# Step edges and the Si¹⁺/Si³⁺ alternation at Si(111)

## Result and premises

**Convention.** Si$^{n+}$ is a Si atom with $n$ O neighbours and $4-n$ Si neighbours. $N_n$ is its number per interface area.

**Premises.**

- The Si lattice is unstrained, with cubic lattice parameter $a$.
- Each cut Si–Si bond is replaced by Si–O. There are no dangling bonds and no reconstruction.
- An atom consumed by the oxide ("removed" below) becomes Si$^{4+}$.
- Oxidation finishes one atomic plane before it starts the next.

A (111) bilayer has an upper plane U and a lower plane L, each with

$$N_t=\frac{4}{\sqrt3\,a^2}$$

atoms per area. A U atom has one bond up and three down to L. An L atom has three bonds up to U and one down to the next bilayer.

- Cut above U: one open bond per atom, so Si$^{1+}$.
- Cut between U and L: three open bonds per atom, so Si$^{3+}$.

With a fraction $f$ of the area at the three-bond cut and step edges neglected,

$$N_1=(1-f)N_t,\qquad N_3=fN_t .$$

The sum is $N_t$. Removing U takes $f$ from 0 to 1, and removing L takes it back to 0. The ratio $N_3/N_1=f/(1-f)$ therefore runs through one cycle per bilayer.

## Where the assumption enters

**First half-cycle: U is being removed.** Here $f$ is the removed fraction of U. Each removed U atom opens three bonds on L atoms, so L carries $3fN_t$ open bonds for any pattern of removal. The step to $N_3=fN_t$ assumes that these bonds come in threes. An L atom under a step edge has lost only one or two of its upper neighbours, which breaks the assumption.

**Second half-cycle: L is being removed.** Here $f$ is the retained fraction of L.

- A retained L atom has lost all three upper neighbours: Si$^{3+}$.
- A removed L atom uncovers one atom of the next bilayer, with one open bond: Si$^{1+}$.

Neither count depends on the pattern, so the edge correction is zero in this half.

## The correction in the first half-cycle

Take straight edges along $[1\bar10]$. The three upward bonds of an L atom are $\frac a4(1,1,\bar1)$, $\frac a4(1,\bar1,1)$ and $\frac a4(\bar1,1,1)$. Their components along $[11\bar2]$ are in the ratio $4:-2:-2$. Hence each L atom has two upper neighbours in one U row and one in the adjacent row. The row spacing is

$$h=\frac{6}{\sqrt6}\,\frac a4=\frac{\sqrt6}{4}\,a .$$

Let U be removed in stripes. A stripe of $m$ removed rows, with at least one retained row between stripes, gives these L rows:

| L rows | upper neighbours lost | state |
|---|---|---|
| $m-1$ | 3 | Si$^{3+}$ |
| 1 (first edge) | 2 | Si$^{2+}$ |
| 1 (opposite edge) | 1 | Si$^{1+}$ |

Let $M$ be the mean number of rows per period (removed plus retained) and $s=1/M$. Adding the retained U atoms, all Si$^{1+}$, gives

$$N_1=(1-f+s)N_t,\qquad N_2=sN_t,\qquad N_3=(f-s)N_t .$$

**Bond check.** $N_1+2N_2+3N_3=(1+2f)N_t$, independent of $s$, as required by $(1-f)N_t$ open bonds on U and $3fN_t$ on L.

**Edge length.** Two edges per period give an edge length per area $\lambda=2/(Mh)$. With atom spacing $b=a/\sqrt2$ along the edge, $sN_t=\lambda/(2b)$. The correction to each density is linear in $\lambda$.

**Consequences.** $N_1+N_3=N_t$ survives for these stripes, but the total suboxide density rises to $(1+s)N_t$. The ratio becomes

$$r=\frac{N_3}{N_1}=\frac{f-s}{1-f+s}=\frac{f}{1-f}-\frac{s}{(1-f)^2}+O(s^2).$$

Solving the closed form for $f$:

$$f=\frac{r}{1+r}+s .$$

Edges lower the ratio at given $f$. Neglecting them makes the inferred $f$ too small by $s$.

Step edges shift the curve of $N_3/N_1$ to larger $f$ by $s=1/M$, so the shift grows as the stripe period shrinks. The plot shows the first half-cycle with edges neglected and with assumed mean periods of $M=$ 30 and 10 rows. The horizontal line marks $N_3/N_1=$ 0.3, the ratio used in the example below, and meets each curve at the $f$ inferred from it.

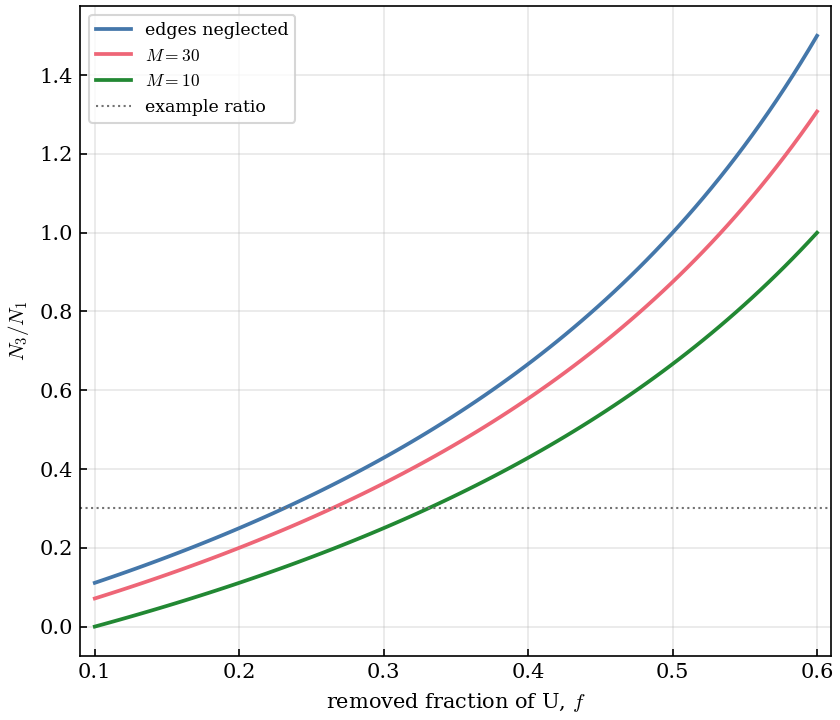

## Size for an example ratio

Given: $N_3/N_1=$ 0.3. Assumed for the model: $M=$ 30 rows and $a=$ 0.54 nm, hence a stripe period of 9.92 nm.

| Quantity | Edges neglected | Edges included, first half-cycle |
|---|---|---|
| $f$ | 0.231 | 0.264 |
| $N_2/N_t$ | 0 | 0.0333 |

The correction raises $f$ by 14.4 % of its uncorrected value. Conversely, at the corrected $f$ the edge-free formula would predict $N_3/N_1=$ 0.359 instead of 0.3.

In the second half-cycle the same ratio gives $f=$ 0.231 without correction. The ratio alone does not identify the half-cycle, but within this model Si$^{2+}$ does: it is absent in the second half, while in the first

$$\frac{N_2}{N_1}=s(1+r),$$

here 0.0433. Eliminating $s$ gives the edge-corrected fraction from two density ratios, without an assumed $M$:

$$f=\frac{N_3/N_1+N_2/N_1}{1+N_3/N_1}.$$